# Duhem's theorem and the generalised lever rule

## Premises and conventions

A closed system consists of $P$ bulk phases, each present in a positive amount. Surface and external-field contributions are left out, and no internal walls hinder the exchange of heat, volume or matter. Each phase contains all $N$ species. There are $R$ linearly independent reactions, with stoichiometric numbers $\nu_{ir}$, positive for products.

The reactions conserve $C=N-R$ independent combinations of the amounts $n_i$,

$$b_k=\sum_i a_{ki}n_i,\qquad \sum_i a_{ki}\nu_{ir}=0 .$$

The given initial amounts fix all $b_k$. The changes $dn_i$ that conserve every $b_k$ form a space of dimension $N-C=R$. It contains the $R$ independent reaction vectors, so every such change has the form $dn_i=\sum_r\nu_{ir}\,d\xi_r$.

Phase $\alpha$ is described by $X^\alpha=(S^\alpha,V^\alpha,n_1^\alpha,\dots,n_N^\alpha)$: its entropy, volume and species amounts. This list contains the size of the phase as well as its composition. The energy $U^\alpha(X^\alpha)$ is smooth and homogeneous of degree one. Each phase is stable in the sense that

$$Q^\alpha=dT^\alpha dS^\alpha-dp^\alpha dV^\alpha+\sum_i d\mu_i^\alpha\,dn_i^\alpha\ \ge 0, \tag{1}$$

with equality only for a pure rescaling $dX^\alpha=\varepsilon_\alpha X^\alpha$. A rescaling does give zero, because it leaves $T$, $p$ and $\mu_i$ unchanged.

Finally, the $P$ vectors $(b^\alpha,S^\alpha,V^\alpha)$, where $b^\alpha$ lists the conserved amounts in phase $\alpha$, are taken to be linearly independent. Since they have $C+2$ entries, $P\le C+2$.

## Counting equations

There are $(N+2)P$ unknowns, the entries of all $X^\alpha$. The equations are:

- equality of $T$, $p$ and every $\mu_i$ among the phases: $(N+2)(P-1)$;
- reaction equilibrium, $\sum_i\nu_{ir}\mu_i=0$: $R$;
- conservation of the $b_k$: $C=N-R$.

Therefore

$$(N+2)P-\big[(N+2)(P-1)+R+(N-R)\big]=2. \tag{2}$$

Both $P$ and $R$ have dropped out. The count alone does not show that the equations are independent, so this is proved next.

## Independence of the equations

Let $\mathcal T$ be the space of displacements that satisfy the linearised equations. By (2), $\dim\mathcal T\ge2$. Within $\mathcal T$ the differentials $dT$, $dp$, $d\mu_i$ are common to all phases. Summing (1) over the phases gives, with totals written without a phase index,

$$\sum_\alpha Q^\alpha=dT\,dS-dp\,dV+\sum_r d\xi_r\sum_i\nu_{ir}\,d\mu_i
=dT\,dS-dp\,dV. \tag{3}$$

The reaction term vanishes because $\sum_i\nu_{ir}\mu_i=0$ continues to hold along the displacement.

Now impose $dS=dV=0$. The sum in (3) is zero while none of its terms is negative, so each $Q^\alpha$ is zero. Each phase is then merely rescaled, and the closure conditions become

$$\sum_\alpha\varepsilon_\alpha\,(b^\alpha,S^\alpha,V^\alpha)=0 .$$

Linear independence gives $\varepsilon_\alpha=0$ for every phase. Two additional linear conditions thus reduce $\mathcal T$ to zero, so $\dim\mathcal T\le2$. Hence $\dim\mathcal T=2$, and the linearised equations are independent.

By the implicit function theorem, the equilibrium states near the given one, with the same phases and the same $b_k$, form a smooth two-dimensional surface. Call two variables *independent* if their differentials are linearly independent on $\mathcal T$. Such a pair serves as local coordinates on the surface. This is **Duhem's theorem**: for given initial amounts, two independent variables locally fix every $X^\alpha$, phase amounts included, whatever the values of $P$ and $R$.

## How many of the two can be intensive?

Here a variable is intensive if it depends on the internal states of the phases but not on their proportions. Without further restrictions on composition, the Gibbs phase rule reads

$$F=C+2-P=N-R+2-P. \tag{4}$$

Consider rescalings that obey $\sum_\alpha\varepsilon_\alpha b^\alpha=0$. They satisfy all the linearised equations and so belong to $\mathcal T$. These are $C$ linear conditions on $P$ numbers, which leave at least $P-C=2-F$ independent rescalings when $F\le2$. Every intensive differential vanishes on them. The intensive differentials therefore have rank at most $2-(2-F)=F$ on $\mathcal T$. For $F>2$ the bound is 2, the dimension of $\mathcal T$. Thus at most $\min(F,2)$ of the two variables can be intensive.

Equation (3) also tells when two familiar pairs are independent.

- **$(T,p)$:** if $dT=dp=0$, all $Q^\alpha$ vanish and $\sum_\alpha\varepsilon_\alpha b^\alpha=0$. The pair is independent if the vectors $b^\alpha$ are linearly independent.
- **$(p,H)$:** summing $dU^\alpha=T\,dS^\alpha-p\,dV^\alpha+\sum_i\mu_i\,dn_i^\alpha$ over the phases gives $dU=T\,dS-p\,dV$, because the reaction term vanishes. For $H=U+pV$ this means $dH=T\,dS+V\,dp$. If $dp=dH=0$, then $dS=0$, and (3) again leaves rescalings. They obey $\sum_\alpha\varepsilon_\alpha(b^\alpha,H^\alpha)=0$, so the pair is independent if the vectors $(b^\alpha,H^\alpha)$ are linearly independent.

## The amounts as barycentric coordinates

Let $F\le2$. Prescribe $F$ intensive variables that fix the internal states of the coexisting phases, together with $e=2-F$ extensive totals. With the $C$ conserved amounts there are $C+e=P$ linear equations for $P$ phase amounts.

Measure each phase by a positive conserved amount $m_\alpha$ that is a linear combination of the $b_k^\alpha$, such as its mass or, without reactions, its total number of moles. Let $f_\alpha=m_\alpha/m$, where $m=\sum_\alpha m_\alpha$. Replace one balance by the balance of $m$, chosen so that the equations remain equivalent, and divide all of them by $m$. The other $P-1$ quantities per unit amount form a vector $z_\alpha$ for each phase and $z$ for the whole system:

$$\sum_\alpha f_\alpha\begin{pmatrix}1\\ z_\alpha\end{pmatrix}=\begin{pmatrix}1\\ z\end{pmatrix}. \tag{5}$$

Let $D$ be the determinant whose columns are $(1,z_\alpha)^{\mathsf T}$, and let $D_\alpha$ be the same determinant with column $\alpha$ replaced by $(1,z)^{\mathsf T}$. Insert (5) into that column and expand by linearity. Every term with $\beta\ne\alpha$ has two equal columns and vanishes, which leaves $D_\alpha=f_\alpha D$. If the phase vectors are linearly independent, $D\ne0$ and

$$\boxed{f_\alpha=\frac{D_\alpha}{D}} \tag{6}$$

The points $z_\alpha$ are the vertices of the tie simplex, whose volume is $|D|/(P-1)!$. Equation (6) is thus a ratio of signed volumes, and the $f_\alpha$ are the barycentric coordinates of $z$. All phases are present in positive amounts exactly when $z$ lies inside the simplex. For $P=2$, (6) reduces to the ordinary lever rule, $f_1=(z_2-z)/(z_2-z_1)$.

## A Pb–Sn eutectic at given pressure and enthalpy

Consider a model Pb–Sn solder alloy in which a Pb-rich solid $\alpha$, a liquid $L$ and a Sn-rich solid $\beta$ coexist. With $C=2$, $R=0$ and $P=3$, (4) gives $F=1$. The pressure uses this one intensive freedom and fixes the eutectic temperature $T_e$, the phase compositions and the molar enthalpies. The second variable must therefore depend on the phase proportions, and here it is $H$.

Let $x$ be the mole fraction of Sn and $h$ the enthalpy per mole of atoms. The tie simplex is a triangle in the $(x,h)$ plane. The line through its two solid vertices is

$$h_s(x)=h_\alpha+(h_\beta-h_\alpha)\frac{x-x_\alpha}{x_\beta-x_\alpha}.$$

The function $h-h_s(x)$ is affine and vanishes at both solid vertices. Averaging it over the phases with the weights $f_\alpha,f_L,f_\beta$ gives

$$f_L=\frac{h-h_s(x)}{\Delta},\qquad \Delta=h_L-h_s(x_L)\neq0. \tag{7}$$

The balance of Sn and the condition that the fractions sum to one then yield

$$f_\beta=\frac{(x-x_\alpha)-f_L(x_L-x_\alpha)}{x_\beta-x_\alpha},\qquad
f_\alpha=\frac{(x_\beta-x)-f_L(x_\beta-x_L)}{x_\beta-x_\alpha}. \tag{8}$$

A change in the enthalpy zeros of the two components adds one common function $k_0+k_1x$ to all enthalpies. This adds multiples of the first two rows of the determinants to the third, so the fractions do not change.

To show that this state is the equilibrium state, take the coexistence to be stable against every other phase state $\varphi$ at pressure $p$:

$$H^\varphi-T_eS^\varphi-\sum_i\mu_i n_i^\varphi\ge0,$$

with equality only for the three coexisting phases. Summation over any trial state with the given $H$ and $n_i$ gives $S\le(H-\sum_i\mu_i n_i)/T_e$. If $(x,h)$ lies inside the triangle, a mixture of the three phases reaches this bound, and no state containing another phase does. Since equilibrium at given $p$, $H$ and amounts maximises $S$, (7) and (8) give the unique equilibrium amounts.

## Numerical illustration

The pressure is $p=$ 0.1 MPa. The system contains 2 mol of atoms with Sn fraction $x=$ 0.6, and its enthalpy is $H=$ 15 kJ, so $h=$ 7.50 kJ/mol. The phase data at this pressure are assumed parameters of the model, with one common choice of enthalpy zeros:

| Phase | Assumed $x$ | Assumed $h$ (kJ/mol) |
|---|---:|---:|
| $\alpha$ | 0.3 | 5.5 |
| $L$ | 0.75 | 10 |
| $\beta$ | 0.98 | 4.5 |

The solid line gives $h_s(x)=$ 5.06 kJ/mol at the overall composition, and $\Delta=$ 5.16 kJ/mol. Equations (7) and (8) give:

| Phase | Fraction of atoms | Amount (mol) |
|---|---:|---:|
| $\alpha$ | 0.399 | 0.798 |
| $L$ | 0.473 | 0.946 |
| $\beta$ | 0.128 | 0.256 |

All three fractions are positive, so the point lies inside the tie triangle.

The enthalpy per mole of atoms, $h$, is plotted against the Sn fraction $x$ for the three phases and the whole system, at the fixed pressure of 0.1 MPa. The phases are the vertices of the tie triangle, and the system lies inside it at $x=$ 0.6, $h=$ 7.50 kJ/mol. By (7), its height above the lower edge $h_s(x)$, divided by $\Delta$, is the liquid fraction.

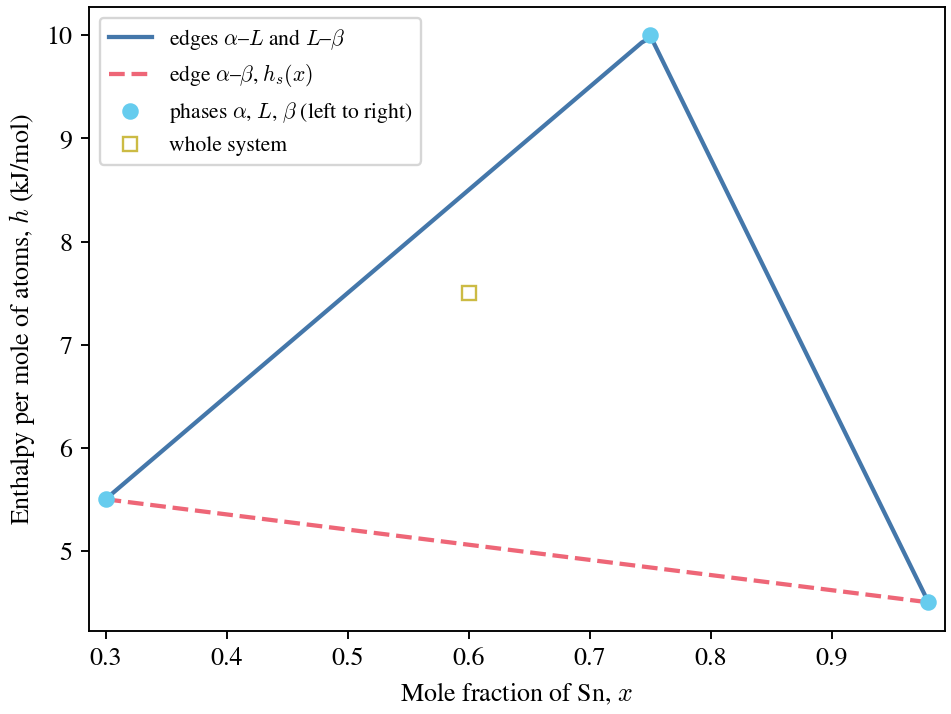

At this composition the lower limit of the three-phase range is $h=h_s(x)$, where the liquid vanishes. Since $x<x_L$, (8) shows that $\beta$ vanishes first as $h$ rises, at $f_L=(x-x_\alpha)/(x_L-x_\alpha)$. By (7), the upper limit is $h=$ 8.50 kJ/mol. Between these limits $p$ and $T_e$ stay the same while the phase amounts change, so $(p,T)$ does not determine the state, whereas $(p,H)$ does.